RESIDUAL WINDUP UNDER BACK-CALCULATION: A CHUCK HEATER HELD AT ZERO POWER

1. Controller and sign conventions

A wafer chuck has an electric heater and a cooled base. The heater can add heat but cannot remove it, so its power u has the lower limit u_sat = 0. Plasma heat can drive the chuck above its setpoint, and the controller can then ask for negative power.

Symbols:
T = chuck temperature, r = setpoint, e = r − T = control error
v = power requested by the controller, u = power delivered
I = integral part of the request, in watts
K = proportional gain, Ti = integral time, Tt = tracking time

K, Ti and Tt are positive constants. In a unit, K means kelvin. A chuck that is too hot has e < 0. The number exp(1) is written through exp, so e is the error throughout.

The controller obeys

v = K e + I (1)
dI/dt = K e/Ti + (u − v)/Tt (2)

The last term of (2) is the back-calculation term. It vanishes while u = v. At the lower limit u = u_sat, and (2) becomes

dI/dt = K e/Ti + (u_sat − v)/Tt (3)

Claim. During saturation at constant error,

v(t) → v∞ = u_sat + K e Tt/Ti,

and the distance v − v∞ decays with time constant Tt. The difference w = v∞ − u_sat = K e Tt/Ti is the residual windup.

Without back-calculation, (3) loses its last term. Then dv/dt = K e/Ti, so

v(t) = v(0) + K e t/Ti,

and |v| grows without bound for e ≠ 0.

2. Why the error can be constant

Let the chuck have one temperature, heat capacity C, plasma heat load P and thermal conductance G to a base at temperature Tb:

C dT/dt = u + P − G (T − Tb).

At u = 0 the steady temperature is T* = Tb + P/G. A chuck that starts at T* stays there as long as u = 0 and P, G and Tb are constant. Its error is

e = r − Tb − P/G,

which is negative when P > G (r − Tb). In that case the setpoint would require the power G (r − Tb) − P < 0, which the heater cannot deliver.

Time t = 0 is set at an instant when T = T* and v(0) = v0 ≤ 0.

3. First derivation: integrating factor

Step 1. Remove I. Since e is constant, (1) gives dv/dt = dI/dt. With (3),

dv/dt + v/Tt = A, where A = K e/Ti + u_sat/Tt.

Step 2. Multiply by exp(t/Tt). The left side becomes a single derivative:

d/dt [v exp(t/Tt)] = A exp(t/Tt).

Step 3. Integrate from 0 to t:

v(t) exp(t/Tt) − v0 = A Tt [exp(t/Tt) − 1].

Step 4. Divide by exp(t/Tt):

v(t) = v0 exp(−t/Tt) + A Tt [1 − exp(−t/Tt)].

Step 5. Insert A:

A Tt = u_sat + K e Tt/Ti = v∞.

Hence

v(t) = v∞ + (v0 − v∞) exp(−t/Tt). (4)

As t → ∞ the exponential vanishes and v → v∞. The deviation v − v∞ shrinks by the factor exp(−1) in each interval Tt. This proves the claim.

Check of the saturation premise. For u_sat = 0 and e < 0, v∞ < 0. The line before Step 5 writes v(t) as a weighted mean of v0 and v∞, with weights that are nonnegative and add to 1. Both values are at most 0, so v(t) ≤ 0 at all t ≥ 0. The heater stays off, the chuck stays at T*, and the error stays constant. The premises are consistent with the solution.

4. Second derivation: sampled controller and geometric sum

This route starts again from (1) and (3) and uses no solution of a differential equation.

Step 1. Update the integral part at intervals h by a forward difference:

I_(n+1) = I_n + h [K e/Ti + (u_sat − v_n)/Tt].

Step 2. Add K e to both sides. The error is the same at both samples, so

v_(n+1) = q v_n + b,
q = 1 − h/Tt,
b = h (K e/Ti + u_sat/Tt).

Step 3. Apply the recursion repeatedly:

v_1 = q v0 + b
v_2 = q² v0 + b (1 + q)
v_n = q^n v0 + b (1 + q + … + q^(n−1)).

The last line follows by induction: multiplying it by q and adding b gives the same form with n + 1.

Step 4. Sum the geometric series. Since 1 − q = h/Tt ≠ 0,

v_n = q^n v0 + [b/(1 − q)] (1 − q^n).

The step h cancels from the quotient:

b/(1 − q) = (Tt/h) h (K e/Ti + u_sat/Tt) = u_sat + K e Tt/Ti = v∞.

Therefore

v_n = v∞ + q^n (v0 − v∞). (5)

Step 5. Pass to continuous time. Fix t and divide it into n steps, h = t/n. Then

q^n = [1 − t/(n Tt)]^n → exp(−t/Tt) as n → ∞.

The right side of the equation for v is linear in v with constant coefficients, hence Lipschitz continuous. By the convergence theorem for the forward Euler method, the values v_n at fixed t = n h converge to the solution of the continuous equation. So

v(t) = v∞ + (v0 − v∞) exp(−t/Tt).

Letting t → ∞ now gives v∞, with time constant Tt.

What the sampled form adds. At fixed h, (5) converges to v∞ from every v0 if |q| < 1, that is, if 0 < h < 2Tt. The residual windup is then the same as in continuous time. The rate differs. For 0 < h < Tt, write q^n = exp(−n h/Th), which gives

Th = −h/ln(1 − h/Tt).

Because −ln(1 − x) > x for 0 < x < 1, Th < Tt: the sampled request settles faster than the continuous one.

For 0 < h ≤ Tt, q lies between 0 and 1. Then v_n is a weighted mean of v0 and v∞, and the heater remains off at every sample. For Tt < h < 2Tt, q lies between −1 and 0, so the deviation changes sign at each step and shrinks in magnitude. All later requests then lie between v0 and v_1, and the heater remains off at every sample if v_1 ≤ 0.

5. What each route assumes

Both routes assume:
– the error e and the limit u_sat are constant;
– K, Ti and Tt are constant and positive;
– the request stays beyond the limit, so u = u_sat throughout;
– the back-calculation term contains the value u_sat that the heater delivers.

The thermal model of section 2 is one way to obtain a constant error. Neither derivation uses it once e is constant.

The first route also assumes that (3) holds at every instant. It needs a differentiable v, the product rule and the fundamental theorem of calculus. It makes no statement about a controller with a finite sampling interval.

The second route assumes a forward-difference update with equal steps. Up to (5) it needs algebra alone, and (5) is a result for the sampled controller in its own right. Its continuous-time conclusion needs two more ingredients: the limit of q^n and the Euler convergence theorem.

6. Model chuck

The setpoint is 333 K and the base is at 293 K. The assumed plasma heat load is 1100 W and the assumed conductance is 25 W/K. With the heater off, the chuck settles at

T* = 337 K, so e = −4 K.

The controller is set to K = 200 W/K, Ti = 40 s and Tt = 10 s. The request at t = 0 is v0 = −600 W. With u_sat = 0,

v∞ = K e Tt/Ti = −200 W.

Without back-calculation the request would change at the rate K e/Ti = −20 W/s. The residual windup equals this rate times Tt: back-calculation retains one tracking time's worth of plain windup.

Time t runs from 0 to 60 s in the plot of the request v(t) with and without back-calculation, at fixed e = −4 K, K = 200 W/K, Ti = 40 s, v0 = −600 W and u_sat = 0, with Tt = 10 s for back-calculation. With back-calculation the request rises from v0 and levels off at v∞, while without it the request falls along a straight line.

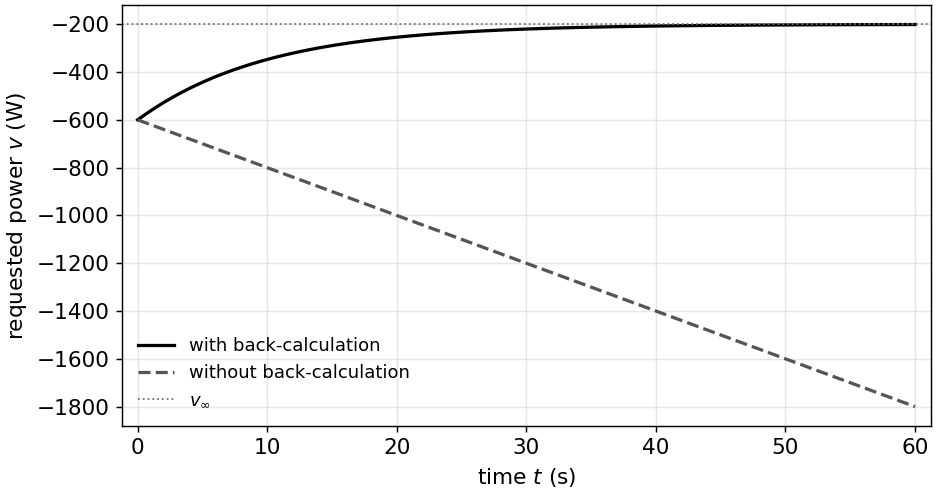

Requests in watts, with sampling at h = 1 s in the third column:

t (s) | continuous, (4) | sampled, (5) | no back-calculation
0 | −600 | −600 | −600
10 | −347 | −339 | −800
20 | −254 | −249 | −1000
60 | −201 | −201 | −1800

The sampled controller has Th = 9.49 s.

7. Consequence: leaving saturation after a setpoint step

Let the request have settled at v∞, and let the setpoint then rise suddenly by Δr. The chuck temperature and I are continuous, so v jumps by K Δr. The heater comes on at once if

v∞ + K Δr > 0, that is, Δr > −v∞/K = |e| Tt/Ti.

For the model chuck this threshold is 1 K. It depends on the two times and the error, but not on K.

If Tt < Ti, the threshold is smaller than |e|. A setpoint rise between the two turns the heater on while the chuck is still above the new setpoint. The integral part shows why:

I∞ = v∞ − K e = −K e (1 − Tt/Ti),

which is positive for e < 0 and Tt < Ti. Here I∞ = 600 W. If Tt = Ti, I∞ = 0 and the threshold equals |e|. If Tt > Ti, the new setpoint must exceed the chuck temperature before the heater comes on at once.

Without back-calculation the threshold is −v(t)/K, which increases linearly with time spent in saturation. After 60 s it is 9 K in the model.

The limit Tt → ∞ of (4) recovers this case at fixed t. Write (4) with u_sat = 0 as

v(t) = v0 exp(−t/Tt) + (K e/Ti) Tt [1 − exp(−t/Tt)].

The first exponential tends to 1, and Tt [1 − exp(−t/Tt)] tends to t. The result is v0 + K e t/Ti.

8. Exercises with solutions

a) The residual windup of the model chuck is to have magnitude 100 W at the same error, gain and integral time. Find Tt.

From |w| = K |e| Tt/Ti,

Tt = Ti |w|/(K |e|) = 5 s.

b) With the original settings, find the time at which the continuous request comes within δ = 4 W of v∞.

Set |v0 − v∞| exp(−t/Tt) = δ in (4):

t = Tt ln(|v0 − v∞|/δ) = 46.1 s.

c) The back-calculation term uses a wrong limit û in place of the delivered power u_sat, while the heater remains saturated. Find the final request.

Replace u_sat by û in (3). At constant error the first derivation gives v → û + K e Tt/Ti, with the same time constant. The final request is displaced by û − u_sat. At the lower limit u_sat = 0, the premise of continued saturation requires û + K e Tt/Ti ≤ 0.